\section*{Donnan osmotic pressure of an ionised resist gel}

I want the pressure with which mobile ions swell a carboxylic resist gel in contact with an aqueous base developer that contains added NaCl. The base turns acid groups into carboxylates,
\begin{equation}
-\mathrm{COOH}+\mathrm{OH^-}\rightarrow-\mathrm{COO^-}+\mathrm{H_2O},
\end{equation}
and the carboxylates stay bound to the polymer. My plan is to write the free energy of gel plus bath, let the ions equilibrate at a fixed liquid volume of the gel, and then differentiate with respect to that volume.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The gel holds $n_f$ moles of bound carboxylate in a liquid volume $V$. The fixed charge density $c_f=n_f/V$ is therefore counted per volume of liquid in the gel. I keep $n_f$ and the volume of the polymer itself constant during swelling, so the gel volume grows by $dV$ when its liquid volume does.
\item Water and mobile ions pass freely between gel and bath at temperature $T$. The total volume is constant, and the bath is so large that its composition does not change.
\item The mobile ions are monovalent, with charge numbers $z_i=\pm1$, and come from fully dissociated electrolytes. Ions from the self-ionisation of water are left out of the count.
\item The ions are ideal and take up no volume, the water is incompressible, and each ion has the same standard chemical potential in gel and bath.
\item Gel liquid and bath are each uniform and electrically neutral. The free energy of the thin charged layer between them is left out.
\item The network has its own free energy of mixing and elasticity, which depends on $V$ but not on the mobile ion content. It contributes a separate, additive pressure. What I call $\Pi$ below is the ionic part.
\end{enumerate}

Concentrations in the gel are $c_i=n_i/V$, those in the bath are $c_i^b$, and $c^\circ$ is the standard concentration. $R$ is the gas constant and $F$ the Faraday constant.

\subsection*{Free energy of gel plus bath}

Let $v_w$ be the molar volume of water and $\mu_w^\circ$ its standard chemical potential. A liquid volume $V$ then contains $V/v_w$ moles of water, and premise 4 gives the Helmholtz energy
\begin{equation}
A(V,\{n_i\})=\frac{V}{v_w}\mu_w^\circ+\sum_i n_i\left[\mu_i^\circ+RT\left(\ln\frac{n_i}{Vc^\circ}-1\right)\right].
\label{eq:A}
\end{equation}
I need its two first derivatives. In the derivative with respect to $n_i$, the logarithm contributes an extra $+1$ that cancels the $-1$. In the derivative with respect to $V$, each logarithm contributes $-n_i/V$. Hence
\begin{equation}
\frac{\partial A}{\partial n_i}=\mu_i^\circ+RT\ln\frac{c_i}{c^\circ},\qquad
\frac{\partial A}{\partial V}=\frac{\mu_w^\circ}{v_w}-RT\sum_i c_i .
\label{eq:dA}
\end{equation}

The liquid volume $V$ and the ions $n_i$ in the gel are taken from the bath. Since $A$ is homogeneous of degree one in volume and amounts, its second derivatives scale as the inverse of the bath volume. In the limit of a large bath, the first-order change of the bath's free energy therefore remains:
\begin{equation}
\Delta A_b=-V\left(\frac{\mu_w^\circ}{v_w}-RT\sum_i c_i^b\right)-\sum_i n_i\left(\mu_i^\circ+RT\ln\frac{c_i^b}{c^\circ}\right).
\label{eq:bath}
\end{equation}
I add (\ref{eq:A}) and (\ref{eq:bath}). The water terms and the standard potentials cancel, and I am left with
\begin{equation}
G(V,\{n_i\})=RT\sum_i\left[n_i\ln\frac{n_i}{Vc_i^b}-n_i+c_i^bV\right].
\label{eq:G}
\end{equation}
This is the ionic free energy of the whole system, apart from a constant. It vanishes when every $c_i$ equals $c_i^b$, as it must for a piece of liquid identical to the bath.

\subsection*{Ion equilibrium at fixed volume}

The bound charge is negative, so neutrality of the gel requires
\begin{equation}
\sum_i z_in_i=n_f .
\label{eq:neutral}
\end{equation}
I minimise $G$ under this constraint with a Lagrange multiplier written as $F\psi$:
\begin{equation}
\frac{\partial}{\partial n_i}\left[G+F\psi\left(\sum_j z_jn_j-n_f\right)\right]
=RT\ln\frac{c_i}{c_i^b}+z_iF\psi=0 .
\label{eq:lagrange}
\end{equation}
The second derivatives of $G$ at fixed $V$ are $RT/n_i>0$ on the diagonal and zero elsewhere. $G$ is thus strictly convex, the constraint is linear, and the stationary point is the unique minimum. Solving for the concentrations gives
\begin{equation}
c_i=c_i^b\exp\left(-\frac{z_iF\psi}{RT}\right).
\label{eq:boltz}
\end{equation}
Condition (\ref{eq:lagrange}) is equality of electrochemical potentials with the bath at zero potential. The multiplier is therefore physical: $\psi$ is the electric potential of the gel minus that of the bath, the Donnan potential.

The developer contains several cations and several anions, so I check whether a single electrolyte concentration suffices. Neutrality of the bath makes its total cation concentration equal to its total anion concentration. I call this common value $c_s$. For a developer with a base at concentration $c_{\rm base}$ and NaCl at concentration $c_{\rm NaCl}$,
\begin{equation}
c_s=c_{\rm base}+c_{\rm NaCl}.
\label{eq:cs}
\end{equation}
By (\ref{eq:boltz}) all monovalent cations are enriched by the same factor
\begin{equation}
q=\exp\left(-\frac{F\psi}{RT}\right),
\end{equation}
and all monovalent anions are diluted by the same factor. The totals in the gel are
\begin{equation}
c_+=c_sq,\qquad c_-=\frac{c_s}{q},\qquad c_+c_-=c_s^2 .
\label{eq:totals}
\end{equation}
The identity of the ions has dropped out, so the mixed developer behaves as one monovalent electrolyte of concentration $c_s$.

Dividing (\ref{eq:neutral}) by $V$ gives $c_+-c_-=c_f$, or
\begin{equation}
q^2-\frac{c_f}{c_s}q-1=0 .
\end{equation}
The product of the two roots is $-1$, so one root is positive. Since $q$ is an exponential, it is this root:
\begin{equation}
q=\frac{c_f+\sqrt{c_f^2+4c_s^2}}{2c_s},\qquad
\psi=-\frac{RT}{F}\,\mathrm{arsinh}\,\frac{c_f}{2c_s}.
\label{eq:q}
\end{equation}
The second form follows from $\mathrm{arsinh}\,x=\ln(x+\sqrt{1+x^2})$ with $x=c_f/(2c_s)$. For $c_f>0$ the gel is at a negative potential, its cations are enriched and its anions are depleted.

\subsection*{From free energy to pressure}

Let $G_{\min}(V,n_f)$ be the value of $G$ after the ions have equilibrated. I define $\Pi$ by the reversible work of swelling,
\begin{equation}
\Pi=-\left(\frac{\partial G_{\min}}{\partial V}\right)_{T,n_f}.
\label{eq:defPi}
\end{equation}
A piston that lets liquid through but holds back the network must supply this pressure to balance the ionic tendency to swell. Ambient pressure does no net work, because the total volume is constant. For a resist film of area $S$ that swells in thickness alone, $dV=S\,dh$ and the work is $\Pi S\,dh$. In that geometry $\Pi$ is the ionic contribution to the normal stress.

The equilibrium amounts $n_i$ change with $V$, so I write both contributions:
\begin{equation}
\frac{\partial G_{\min}}{\partial V}
=\left(\frac{\partial G}{\partial V}\right)_{\{n_i\}}
+\sum_i\frac{\partial G}{\partial n_i}\frac{\partial n_i}{\partial V}.
\end{equation}
By (\ref{eq:lagrange}), $\partial G/\partial n_i=-z_iF\psi$. The second contribution is then
\begin{equation}
-F\psi\,\frac{\partial}{\partial V}\sum_i z_in_i=-F\psi\,\frac{\partial n_f}{\partial V}=0,
\end{equation}
because $n_f$ is held constant. The first contribution follows from (\ref{eq:G}), and I obtain
\begin{equation}
\Pi=RT\sum_i\left(c_i-c_i^b\right)=RT\left(c_++c_--2c_s\right).
\label{eq:vanthoff}
\end{equation}
The ionic pressure is the difference of the ideal osmotic pressures of the mobile ions. The bound carboxylates do not appear as particles in the sum. They act through neutrality.

To eliminate $c_+$ and $c_-$ I use their difference and their product:
\begin{equation}
(c_++c_-)^2=(c_+-c_-)^2+4c_+c_-=c_f^2+4c_s^2 .
\end{equation}
Both concentrations are positive, so I take the positive square root. The result is
\begin{equation}
\boxed{\;\Pi=RT\left[\sqrt{c_f^2+4c_s^2}-2c_s\right]\;}
\label{eq:result}
\end{equation}

\subsection*{A second route through the charging work}

I check the result by building up the bound charge at constant $V$. The same argument with $n_f$ as the variable gives
\begin{equation}
\frac{\partial G_{\min}}{\partial n_f}=-F\psi\,\frac{\partial}{\partial n_f}\sum_i z_in_i=-F\psi
=RT\,\mathrm{arsinh}\,\frac{c_f}{2c_s}.
\end{equation}
At $n_f=0$ the gel liquid equals the bath and $G_{\min}=0$. Integration from there, with $n_f=Vu$ along the path, yields $G_{\min}=V\,w(c_f)$ with
\begin{equation}
w(c_f)=RT\int_0^{c_f}\mathrm{arsinh}\,\frac{u}{2c_s}\,du
=RT\left[c_f\,\mathrm{arsinh}\,\frac{c_f}{2c_s}-\sqrt{c_f^2+4c_s^2}+2c_s\right].
\end{equation}
Differentiating the bracket with respect to $c_f$ returns the integrand, since the two terms $\pm c_f/\sqrt{c_f^2+4c_s^2}$ cancel, and the bracket vanishes at $c_f=0$. At constant $n_f$ we have $\partial c_f/\partial V=-c_f/V$, so
\begin{equation}
\Pi=-\frac{\partial}{\partial V}\left[V\,w\!\left(\frac{n_f}{V}\right)\right]=c_f\frac{dw}{dc_f}-w .
\end{equation}
The two arsinh terms cancel, and what remains is (\ref{eq:result}). The pressure and the Donnan potential are therefore consistent derivatives of one free energy.

\subsection*{High salt, low salt and the effect of swelling}

The bracket in (\ref{eq:result}) is a difference of two nearly equal terms when $c_s\gg c_f$. I multiply and divide by the sum of the terms:
\begin{equation}
\Pi=\frac{RT\,c_f^2}{\sqrt{c_f^2+4c_s^2}+2c_s}.
\label{eq:stable}
\end{equation}
For $c_s\gg c_f$ the denominator tends to $4c_s$, and
\begin{equation}
\Pi\simeq\Pi_{\rm hs}=\frac{RT\,c_f^2}{4c_s}.
\label{eq:highsalt}
\end{equation}
The error can be bounded. Dividing (\ref{eq:highsalt}) by (\ref{eq:stable}) and using $\sqrt{1+x^2}\le1+x^2/2$ with $x=c_f/(2c_s)$, I find
\begin{equation}
0\le\frac{\Pi_{\rm hs}}{\Pi}-1=\frac{\sqrt{1+x^2}-1}{2}\le\frac{c_f^2}{16c_s^2}.
\label{eq:bound}
\end{equation}
The high-salt form thus overestimates the pressure for $c_f>0$, by a relative amount of second order in $c_f/c_s$.

In the opposite limit, $c_s\to0$ at fixed $c_f$, equation (\ref{eq:result}) gives $\Pi\to RTc_f$. This is the ideal pressure of one mobile counterion per bound charge. Between the limits the slope is
\begin{equation}
\frac{\partial\Pi}{\partial c_s}=2RT\left[\frac{2c_s}{\sqrt{c_f^2+4c_s^2}}-1\right]<0\qquad(c_f>0).
\end{equation}
Added salt lowers the ionic swelling pressure at every fixed $c_f>0$. The reason can be read from (\ref{eq:vanthoff}): salt raises the ion content on both sides, and the excess inside the gel shrinks.

Swelling dilutes the bound charge as $c_f=n_f/V$. Differentiating $\ln\Pi$ at constant $n_f$ and $c_s$ gives
\begin{equation}
-\frac{\partial\ln\Pi}{\partial\ln V}
=\frac{c_f^2}{\sqrt{c_f^2+4c_s^2}\left(\sqrt{c_f^2+4c_s^2}-2c_s\right)}
=1+\frac{2c_s}{\sqrt{c_f^2+4c_s^2}} .
\label{eq:exponent}
\end{equation}
The pressure falls as $V^{-1}$ in the low-salt limit and as $V^{-2}$ in the high-salt limit. Salt reduces the pressure and also makes it decay faster as the gel takes up liquid.

\subsection*{Illustration: developer with 1 M NaCl over a carboxylic resist}

I take a model developer at 298.15 K with tetramethylammonium hydroxide at 260 $\mathrm{mol\,m^{-3}}$ and added NaCl at 1000 $\mathrm{mol\,m^{-3}}$, which is 1 M. Both are treated as fully dissociated, as premise 3 demands. Equation (\ref{eq:cs}) gives $c_s=$ 1260 $\mathrm{mol\,m^{-3}}$. The base belongs in this sum, because its ions partition by the same rule as those of the salt.

For the resist I assume 2000 $\mathrm{mol\,m^{-3}}$ of ionised carboxylic groups per volume of dry polymer, written $c_d$, and a polymer volume fraction $\phi=$ 0.2 in the swollen gel. A gel volume $V_g$ contains $c_d\phi V_g$ moles of bound charge in a liquid volume $(1-\phi)V_g$, so
\begin{equation}
c_f=\frac{c_d\,\phi}{1-\phi},
\end{equation}
which is 500 $\mathrm{mol\,m^{-3}}$.

I evaluate (\ref{eq:q}), (\ref{eq:totals}) and (\ref{eq:result}) for this developer and, at the same $c_f$, for the developer without NaCl. The hydroxide concentration in the gel is $c_{\rm base}/q$ by (\ref{eq:boltz}).

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & no NaCl & 1 M NaCl\\
\hline
$c_s$ ($\mathrm{mol\,m^{-3}}$) & 260.0 & 1260\\
cation enrichment $q$ & 2.35 & 1.22\\
Donnan potential $\psi$ (mV) & −21.9 & −5.06\\
cations in gel, $c_+$ ($\mathrm{mol\,m^{-3}}$) & 610.7 & 1535\\
anions in gel, $c_-$ ($\mathrm{mol\,m^{-3}}$) & 110.7 & 1035\\
hydroxide in gel ($\mathrm{mol\,m^{-3}}$) & 111 & 213\\
$\Pi$ (kPa) & 499.2 & 121.8\\
\hline
\end{tabular}
\end{center}

The added salt divides the ionic swelling pressure of the model gel by 4.10. It also weakens the Donnan potential, and the hydroxide concentration inside the gel rises although the bath contains the same amount of base.

With NaCl present, the high-salt form (\ref{eq:highsalt}) gives 123.0 kPa. This exceeds the full result by 0.975 percent, within the bound of 0.984 percent from (\ref{eq:bound}). The exponent in (\ref{eq:exponent}) is 1.98 with NaCl and 1.72 without it. For the assumed gel, 1 M NaCl therefore lowers the ionic driving pressure for swelling from 499 kPa to 122 kPa at the same liquid content.

The ionic swelling pressure $\Pi$ is plotted against the electrolyte concentration $c_s$ of the bath, with $c_f=$ 500 $\mathrm{mol\,m^{-3}}$ and $T=$ 298.15 K held fixed. With rising $c_s$ the full result falls away from the low-salt limit $RTc_f$ and joins the high-salt form (\ref{eq:highsalt}). The developer without NaCl lies in the crossover between the two limits, whereas with 1 M NaCl the full result and the high-salt form nearly coincide.

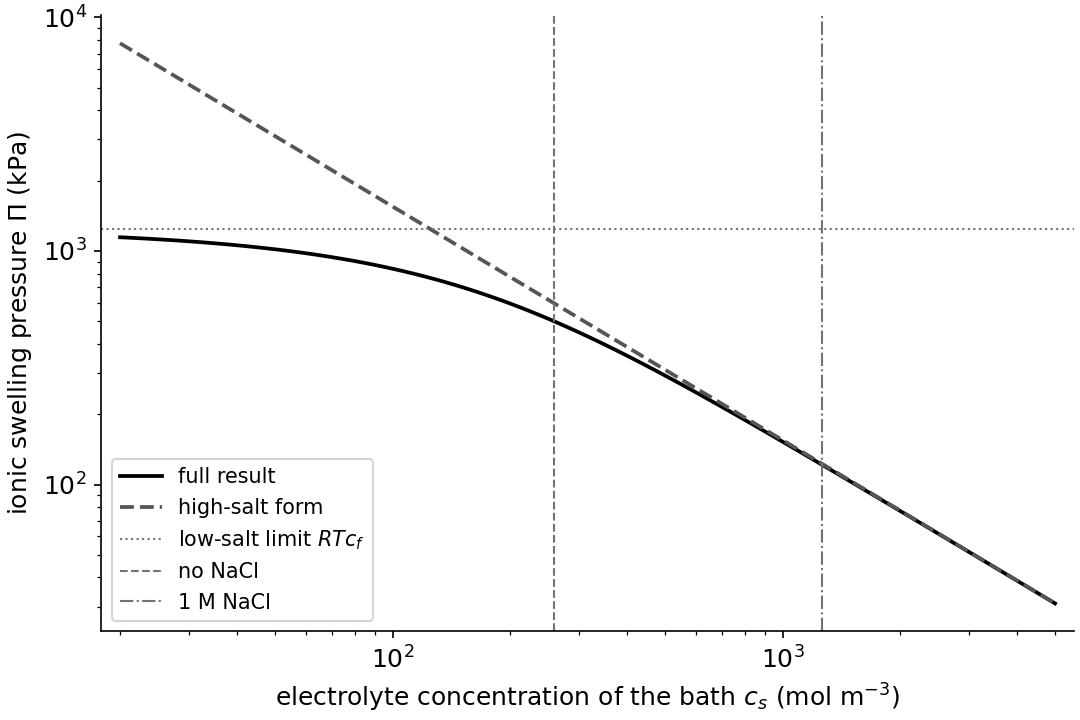

